Student: This attempt is wrong, but I cannot see where. I model hcp Mg with assumed lattice constants a = 3.2 Å and c = 5.2 Å and an assumed sphere radius R = 1.5 Å. The cell volume is Ω = (√3/2)a²c = 46.1 Å³. With basal axes at 120°, the atoms sit at ±(1/3, 2/3, 1/4) in lattice coordinates. Their shortest separation, 3.19 Å, exceeds 2R, so the spheres do not overlap.

The step function Θ(r) is 1 in the interstitial region and 0 inside the spheres. For reciprocal lattice vectors G = (h, k, l), I define

Θ(G) = (1/Ω) ∫ Θ(r) exp(−iG·r) d³r

over one cell. With x = |G|R, j₁(x) = (sin x − x cos x)/x² and the structure factor F(G) = 2 cos[2π(h/3 + 2k/3 + l/4)], I write

(1) Θ(G) = δ(G,0) − (4πR³/Ω) F(G) j₁(x)/x,

(2) j₁(x)/x → 1 as x → 0, like sin x/x (wrong),

(3) Θ(0) = 1 − 8πR³/Ω = −0.839 (wrong).

Lecturer: The sign gives it away. Θ(0) averages a function that is 0 or 1, so it cannot be negative.

Student: Then I blame the structure factor. Halving it makes (3) positive.

Lecturer: Each sphere removes its own volume, so F(0) = 2 stands. The faulty line is (2). For a sphere of radius Rₙ centred at τₙ, shifting the origin gives the phase exp(−iG·τₙ), and the angular integration leaves

4π ∫₀^Rₙ r² sin(|G|r)/(|G|r) dr = 4πRₙ³ j₁(xₙ)/xₙ, with xₙ = |G|Rₙ.

Subtracting the spheres from the cell gives

Θ(G) = δ(G,0) − Σₙ (4πRₙ³/Ω) exp(−iG·τₙ) j₁(xₙ)/xₙ.

Your two phases sum to F, confirming (1). Since j₁(x)/x = −cos x/x² + sin x/x³, the envelope decays as |G|⁻². At small x, however, the linear terms of sin x and x cos x cancel:

j₁(x)/x = 1/3 − x²/30 + …

The spheres fill the fraction f = (8π/3)R³/Ω = 0.613, so

Θ(0) = 1 − f = 0.387.

You subtracted each sphere three times.

Student: That is one coefficient among many. Why should the matrices care?

Lecturer: Use Hartree atomic units and plane waves φ(K) = exp(iK·r)/√Ω, where K is the Bloch vector plus a reciprocal lattice vector and |K| ≤ Kmax. Take the kinetic energy in gradient form, ½∫∇φ(K′)*·∇φ(K) d³r, and a local periodic potential V. The interstitial overlap, kinetic and potential elements in row K′, column K are

S_I = Θ(K′−K),

T_I = ½ K·K′ Θ(K′−K),

V_I = (VΘ)(K′−K) = Σ_G V(G) Θ(K′−K−G).

Since |K′−K| ≤ 2Kmax, they need Θ and VΘ up to 2Kmax. If V is cut off at Gmax, the convolution needs Θ up to 2Kmax + Gmax.

Your Θ(0) is too low by 2f = 1.23. Every diagonal element of S_I, hence every eigenvalue, drops by that amount. Diagonal elements of T_I drop by f|K|², and V_I shifts by −2fV(K′−K), off the diagonal too.

Student: How large is that in my model?

Lecturer: At zero Bloch vector, take the waves (0, 0, 0) and (0, 0, 2). Their difference has F = −2 and Θ = 0.106. This block of S_I has eigenvalues 0.281 and 0.493; yours are −0.945 and −0.733, both negative norms. The interstitial kinetic energy of the second wave is 0.316 hartree; yours is −0.686 hartree, too low by 1.00 hartree.

The eigenvalues of this block of S_I are plotted against R, at fixed a = 3.2 Å and c = 5.2 Å, almost up to the radius 1.59 Å at which the spheres touch. The correct pair, Θ(0) ± |Θ(0, 0, 2)|, stays between 0 and 1. Yours lies lower by 2f, which grows as R³: small spheres would hide the error, but at your radius both eigenvalues have crossed zero.

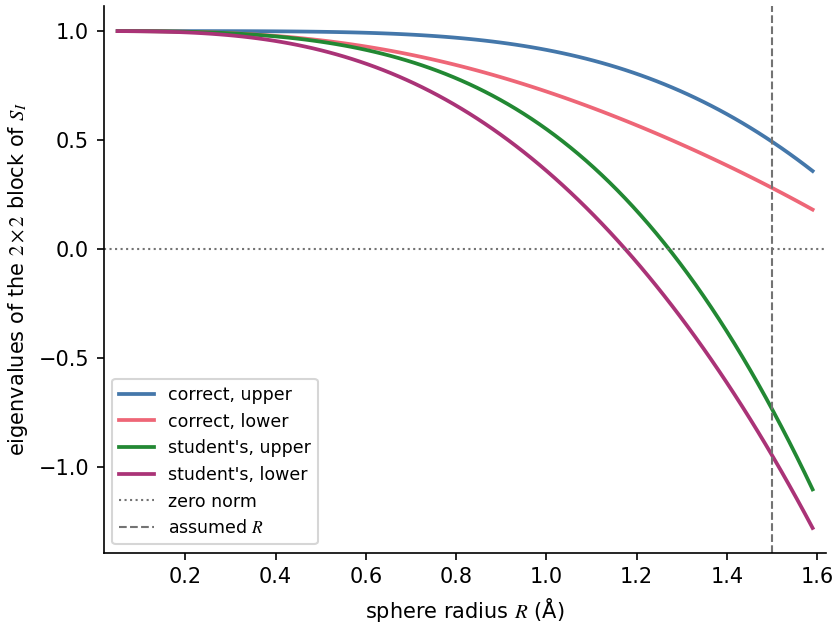

